# Voltage acceleration of off-state stress in a high-voltage switch

Dear colleague,

If the off-state damage of your switch is set by the charge that tunnels from band to band at the gate edge, its lifetime is inversely proportional to the tunnelling current. I derive the resulting voltage acceleration below as a worked problem. The transistor is a model with assumed parameters and the stress reading is made up, so the numbers belong to the model.

## The problem

An n-channel switch holds off a supply $V_u$ = 40 V for a fraction $f$ = 0.5 of each cycle. While it is off, its gate, source and body are grounded and its drain terminal is at a voltage $V$. A drift region separates that terminal from the n-type semiconductor under the gate edge. I write $V_{DG}$ for the potential of the neutral n-type material at this edge relative to the gate, and assume that the drift region divides the voltage in a fixed ratio, $V_{DG}=\kappa V$.

The assumed parameters are as follows, with $m_e$ the free-electron mass.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Voltage division ratio | $\kappa$ | 0.15 |
| Oxide thickness at the gate edge | $t_{ox}$ | 12 nm |
| Relative permittivity of the oxide | $\varepsilon_{ox}$ | 4 |
| Relative permittivity of the semiconductor | $\varepsilon_s$ | 12 |
| Band gap | $E_g$ | 1.1 eV |
| Band-edge mass of both bands | $m$ | 0.2 $m_e$ |
| Flatband voltage, gate minus n-type region | $V_{FB}$ | −0.1 V |
| Damage exponent | $n$ | 0.5 |

The damage $D$ is the fractional rise of the on-resistance, and the switch fails when it reaches $D_c$ = 10 %. Suppose that you hold one device off at a constant $V_1$ = 60 V and find that it fails after $t_1$ = 4.0 × 10⁵ s. The required service life is $L_{\rm req}$ = 10 years, with a year taken as 3.156 × 10⁷ s.

Four premises define the model, and the results hold within them.

1. The electrostatics at the gate edge is one-dimensional, normal to the oxide, with no charge in the oxide or at its interface. The generated holes leave for the body, so no inversion layer forms. The band bending at the tunnelling site is fixed at $E_g/q$, where $q$ is the elementary charge.
2. Tunnelling is direct and is treated in the WKB approximation, in a uniform field equal to the surface field $E_s$ of the semiconductor. A fixed number of valence electrons takes part, each moving along the field.
3. The damage depends on the tunnelled charge $Q=\int I\,dt$ through $D=D_c(Q/Q_c)^n$, where $I$ is the tunnelling current and the charge to failure $Q_c$ is independent of voltage. The damage does not recover and does not alter the field, and no other ageing process acts.
4. The temperature is the same in stress and in use, and the current follows the voltage without delay.

Your tasks are these.

**(a)** Derive the current and its logarithmic slope with voltage, and evaluate the slope in use and under stress.

**(b)** Find the service life at the supply voltage.

**(c)** Predict the failure time at a second stress voltage $V_2$ = 55 V. Find what an exponential law and a power law through the two stress points would give for the service life.

**(d)** Let the drain overshoot to $V_p$ = 50 V at turn-off, as a rectangular pulse lasting a fraction $f_p$ = 0.01 of the cycle, taken out of the off time. Find the service life and the highest peak that meets the requirement.

**(e)** Say which measurements fix the projection and test premise 3.

## Solution

### (a) Field, current and slope

I take $E_s$ and the oxide field $E_{ox}$ as magnitudes. The voltage of the gate relative to the n-type region is $-V_{DG}$. It is the sum of the flatband voltage, the surface potential and the drop across the oxide. The negative gate depletes the n-type surface, so the last two terms are negative:

$$-V_{DG}=V_{FB}-\frac{E_g}{q}-E_{ox}t_{ox}.$$

With no interface charge, Gauss's law gives $\varepsilon_{ox}E_{ox}=\varepsilon_sE_s$. Eliminating $E_{ox}$,

$$E_s=\frac{\varepsilon_{ox}\,(V_{DG}-V_0)}{\varepsilon_s t_{ox}},\qquad V_0=\frac{E_g}{q}-V_{FB}. \tag{1}$$

Everything below is for $V_{DG}>V_0$. With our sign convention a negative flatband voltage raises the offset: $V_0$ = 1.1 V − (−0.1 V) = 1.20 V.

For the tunnelling electron, let $U$ be its energy above the local valence-band edge and $k$ its wave number. I take the two-band dispersion

$$\left(U-\frac{E_g}{2}\right)^2=\frac{E_g^2}{4}+\frac{E_g\hbar^2k^2}{2m},$$

which has the mass $m$ at both band edges. Inside the gap, $0<U<E_g$, the wave number is imaginary, $k=iK$, with

$$K=\frac{1}{\hbar}\sqrt{\frac{2m\,U(E_g-U)}{E_g}}.$$

In the uniform field a step $dz$ along the path changes $U$ by $qE_s\,dz$. The integral of $\sqrt{U(E_g-U)}$ across the gap is the area of a semicircle of diameter $E_g$, namely $\pi E_g^2/8$. The WKB exponent is therefore

$$2\int K\,dz=\frac{2}{qE_s\hbar}\sqrt{\frac{2m}{E_g}}\;\frac{\pi E_g^2}{8}=\frac{B}{E_s},\qquad B=\frac{\pi\sqrt{2m}\,E_g^{3/2}}{4q\hbar}. \tag{2}$$

The assumed gap and mass give $B$ = 2.08 V/nm.

The prefactor follows from the rate at which an electron meets the gap. Since $\hbar\,|dk/dt|=qE_s$, an electron in a lattice of period $a$ crosses the Brillouin zone, of width $2\pi/a$, at the rate $qE_sa/(2\pi\hbar)$. On each crossing it tunnels with probability $e^{-B/E_s}$. For $N_0$ participating electrons the current is

$$I=A\,E_s\,e^{-B/E_s},\qquad A=\frac{q^2N_0a}{2\pi\hbar}. \tag{3}$$

The constant $A$ cancels from every ratio below, so you need no value for it.

From (3), $d\ln I/dE_s=1/E_s+B/E_s^2$. From (1), $dE_s/dV_{DG}=E_s/(V_{DG}-V_0)$. Their product is the slope we want:

$$\gamma\equiv\frac{d\ln I}{dV_{DG}}=\frac{1+B/E_s}{V_{DG}-V_0}. \tag{4}$$

The 1 in the numerator comes from the prefactor and the term $B/E_s$ from the barrier.

You control the terminal voltage, so it is useful to restate (4) in terms of $V$. Define two voltages,

$$V_*=\frac{V_0}{\kappa},\qquad V_B=\frac{B\,\varepsilon_st_{ox}}{\kappa\,\varepsilon_{ox}},$$

which here are $V_*$ = 8 V and $V_B$ = 498 V. The exponent becomes $x\equiv B/E_s=V_B/(V-V_*)$, and the slope per terminal volt is

$$\Gamma\equiv\frac{d\ln I}{dV}=\kappa\gamma=\frac{1}{V-V_*}+\frac{V_B}{(V-V_*)^2}. \tag{5}$$

At the supply voltage, $V_{DG}-V_0$ = 6 V − 1.20 V = 4.80 V. The length $\varepsilon_st_{ox}/\varepsilon_{ox}$ is 36 nm, so $E_s$ = (4.80 V)/(36 nm) = 0.133 V/nm and $x$ = 15.57. Equation (4) gives $\gamma$ = 16.57/(4.80 V) = 3.45 V⁻¹. The same steps at the other voltages complete the table.

| $V$ (V) | $V_{DG}$ (V) | $E_s$ (V/nm) | $x=B/E_s$ | $\gamma$ (V⁻¹) | $\Gamma$ (V⁻¹) |
|---|---|---|---|---|---|
| 40 | 6 | 0.133 | 15.57 | 3.45 | 0.518 |
| 50 | 7.50 | 0.175 | 11.86 | 2.04 | 0.306 |
| 55 | 8.25 | 0.196 | 10.60 | 1.65 | 0.247 |
| 60 | 9 | 0.217 | 9.58 | 1.36 | 0.203 |

The slope in use is 2.54 times the slope at your stress voltage $V_1$.

### (b) From current to lifetime

At constant voltage $Q=It$, and premise 3 puts failure at $t_f=Q_c/I$. Hence

$$-\frac{d\ln t_f}{dV}=\Gamma,\qquad \left.\frac{\partial\ln D}{\partial V}\right|_t=n\Gamma. \tag{6}$$

The voltage acceleration of the lifetime is thus the slope of the current, whatever the value of $n$. The damage at a fixed time has that same slope when it is proportional to the charge, $n=1$. With our exponent, a comparison of drifts at equal stress times near $V_1$ would give you 0.102 V⁻¹, which you must divide by $n$ to recover $\Gamma$.

Let $R(V)$ be the current relative to its value at the supply voltage, and let a subscript on $x$ name the voltage at which it is taken. From (1) and (3),

$$R(V)\equiv\frac{I(V)}{I(V_u)}=\frac{t_f(V_u)}{t_f(V)}=\frac{V-V_*}{V_u-V_*}\,e^{\,x_u-x}. \tag{7}$$

At $V_1$ the first factor is (52 V)/(32 V) and the exponent is $x_u-x_1$ = 5.99, so $R(V_1)$ = 648. Held off continuously at the supply voltage, the switch lasts

$t_f(V_u)=R(V_1)\,t_1$ = 2.59 × 10⁸ s, or 8.21 years.

In service it ages during the fraction $f$ of the time, so its life is $L=t_f(V_u)/f$ = **16.4 years**. This meets the requirement.

### (c) Extrapolating from two stress points

Equation (7) predicts a failure time at $V_2$ of $t_2=t_1R(V_1)/R(V_2)$ = 1.23 × 10⁶ s. An exponential law through the two points has the constant slope

$$\bar\Gamma=\frac{\ln(t_2/t_1)}{V_1-V_2},$$

which is 0.224 V⁻¹. It projects $t_{\exp}=t_1e^{\bar\Gamma(V_1-V_u)}$ = 3.54 × 10⁷ s, or a service life $t_{\exp}/f$ of **2.24 years**.

A power law $t_f\propto V^{-\bar M}$ through the same points has $\bar M=\ln(t_2/t_1)/\ln(V_1/V_2)$ = 12.9. It projects $t_{\rm pow}=t_1(V_1/V_u)^{\bar M}$ = 7.41 × 10⁷ s, or a service life of **4.69 years**. Either law would lead you to reject a switch that meets the requirement under the conditions of (b).

The direction of both errors follows from (5). Differentiating it,

$$\frac{d\Gamma}{dV}=-\frac{1}{(V-V_*)^2}-\frac{2V_B}{(V-V_*)^3}<0.$$

By (6), $\bar\Gamma$ is the mean of $\Gamma$ between $V_2$ and $V_1$. Because $\Gamma$ falls with voltage, it exceeds this mean at every voltage between $V_*$ and $V_2$, and so

$$\ln\frac{t_f(V_u)}{t_{\exp}}=\int_{V_u}^{V_2}\left(\Gamma-\bar\Gamma\right)dV>0.$$

For the power law the local exponent is $M=-d\ln t_f/d\ln V=V\Gamma$, and for positive $V_*$

$$\frac{dM}{dV}=-\frac{V_*}{(V-V_*)^2}-\frac{V_B\,(V+V_*)}{(V-V_*)^3}<0.$$

The same argument, with $\ln V$ as the variable, shows that the power law also falls short. With our data the exponential law underestimates the life by a factor of 7.33 and the power law by a factor of 3.50.

The three curves of failure time against constant drain voltage nearly coincide between the stress points at 55 V and 60 V, but fan out as the voltage falls. They are the tunnelling result (7), with $V_*$ = 8 V and $V_B$ = 498 V, and the two laws drawn through those points. At the supply voltage, only the tunnelling curve lies above the off time that your switch must survive, $fL_{\rm req}$ = 1.58 × 10⁸ s.

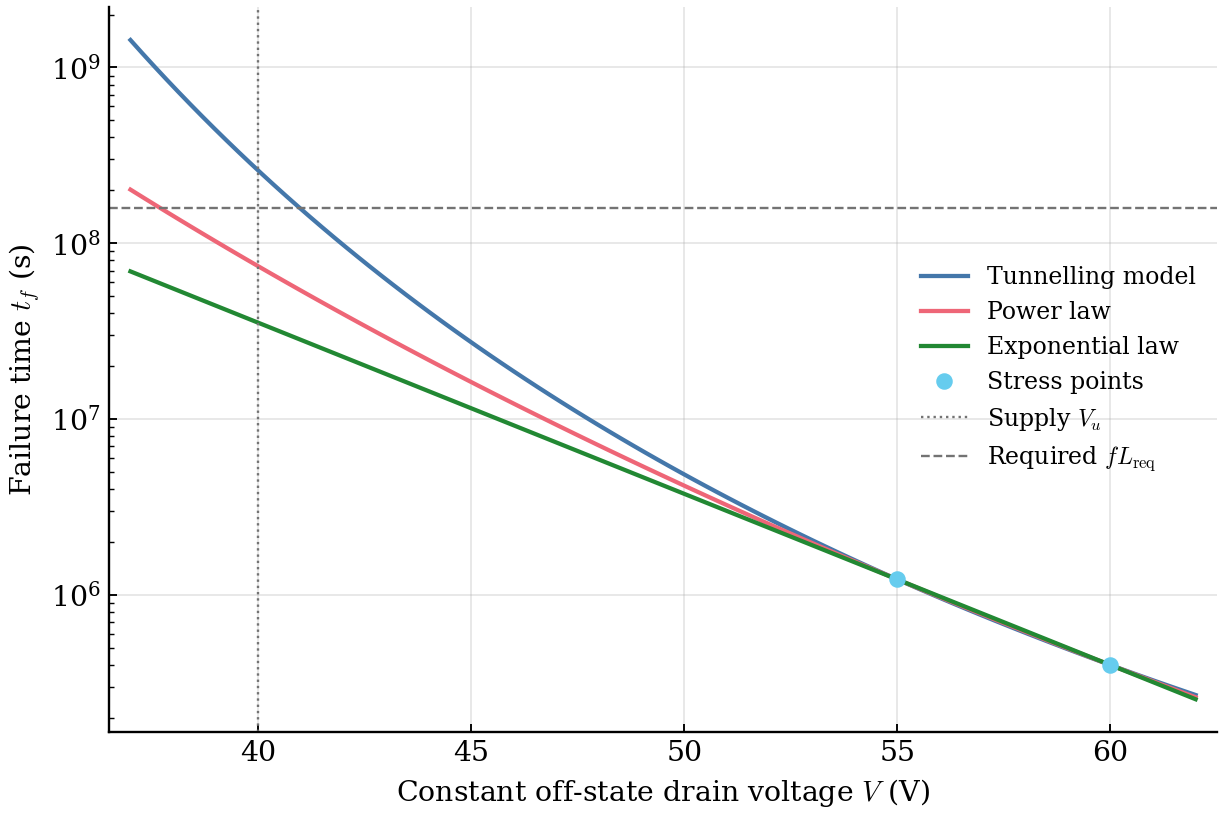

### (d) Overshoot at turn-off

Charges from different parts of the cycle add. The drain spends a fraction $f-f_p$ of the cycle at $V_u$ and a fraction $f_p$ at $V_p$, so the mean current is $I(V_u)\,[f-f_p+f_pR(V_p)]$. Dividing $Q_c$ by this mean gives, for a life that spans many cycles,

$$L=\frac{t_f(V_u)}{f-f_p+f_pR(V_p)}. \tag{8}$$

Equation (7) gives $R(V_p)$ = 53.5. The denominator of (8) is then 1.025, and $L$ = **8.02 years**, which misses the requirement. The overshoot occupies 2.0 % of the off time and delivers 52.2 % of the tunnelled charge.

To find the highest admissible peak, set $L=L_{\rm req}$ in (8) and solve for the current ratio:

$$R_{\max}=\frac{t_f(V_u)/L_{\rm req}-f+f_p}{f_p}.$$

Its value is 33.1. Since $V-V_*=V_B/x$, equation (7) can be written $R=x_ue^{x_u}/(xe^{x})$. The function $xe^x$ increases for positive $x$, and its inverse there is the principal branch $W$ of the Lambert function. Therefore

$$x_{\min}=W\!\left(\frac{x_ue^{x_u}}{R_{\max}}\right),\qquad V_{p,\max}=V_*+\frac{V_B}{x_{\min}}. \tag{9}$$

This gives $x_{\min}$ = 12.30 and $V_{p,\max}$ = 8 V + (498.2 V)/12.30 = **48.5 V**. At the same pulse length, you recover the required life by lowering the peak by 1.5 V.

### (e) What to measure

The thickness, permittivities, gap, mass, flatband voltage and division ratio enter (7) through the two combinations $V_*$ and $V_B$. You can obtain both from the tunnelling current of a fresh device, because (1) and (3) give

$$\ln\frac{I}{V-V_*}=\text{const}-\frac{V_B}{V-V_*},$$

with the argument of the logarithm in any fixed unit. With the right $V_*$, a plot of the left side against $1/(V-V_*)$ is a straight line of slope $-V_B$. An error $\delta V_B$ at fixed $V_*$ changes $\ln R(V_1)$ by $(x_u-x_1)\,\delta V_B/V_B$. If you overestimate $V_B$ by 5 %, you overestimate the life in (b) by a factor of 1.35.

To test premise 3, record the current as well as the failure time at each stress voltage. The product $It_f$ must be the same at both, since it equals $Q_c$. For our model, the current at $V_1$ is 3.07 times that at $V_2$, and the failure time must be shorter by that factor.

If the product varies, let each unit of charge count towards the damage with a weight $Y(V)$. Then $t_f=Q_c/(YI)$, and the first relation of (6) becomes

$$-\frac{d\ln t_f}{dV}=\Gamma+\frac{d\ln Y}{dV}.$$

The lifetime at the supply voltage, projected from your reading at $V_1$, is multiplied by $Y(V_1)/Y(V_u)$. If $Y$ does not decrease with voltage between $V_u$ and $V_1$, the service lives found in (b) and (d) are therefore lower bounds, and for constant $Y$ the slope (4) gives you the whole voltage acceleration.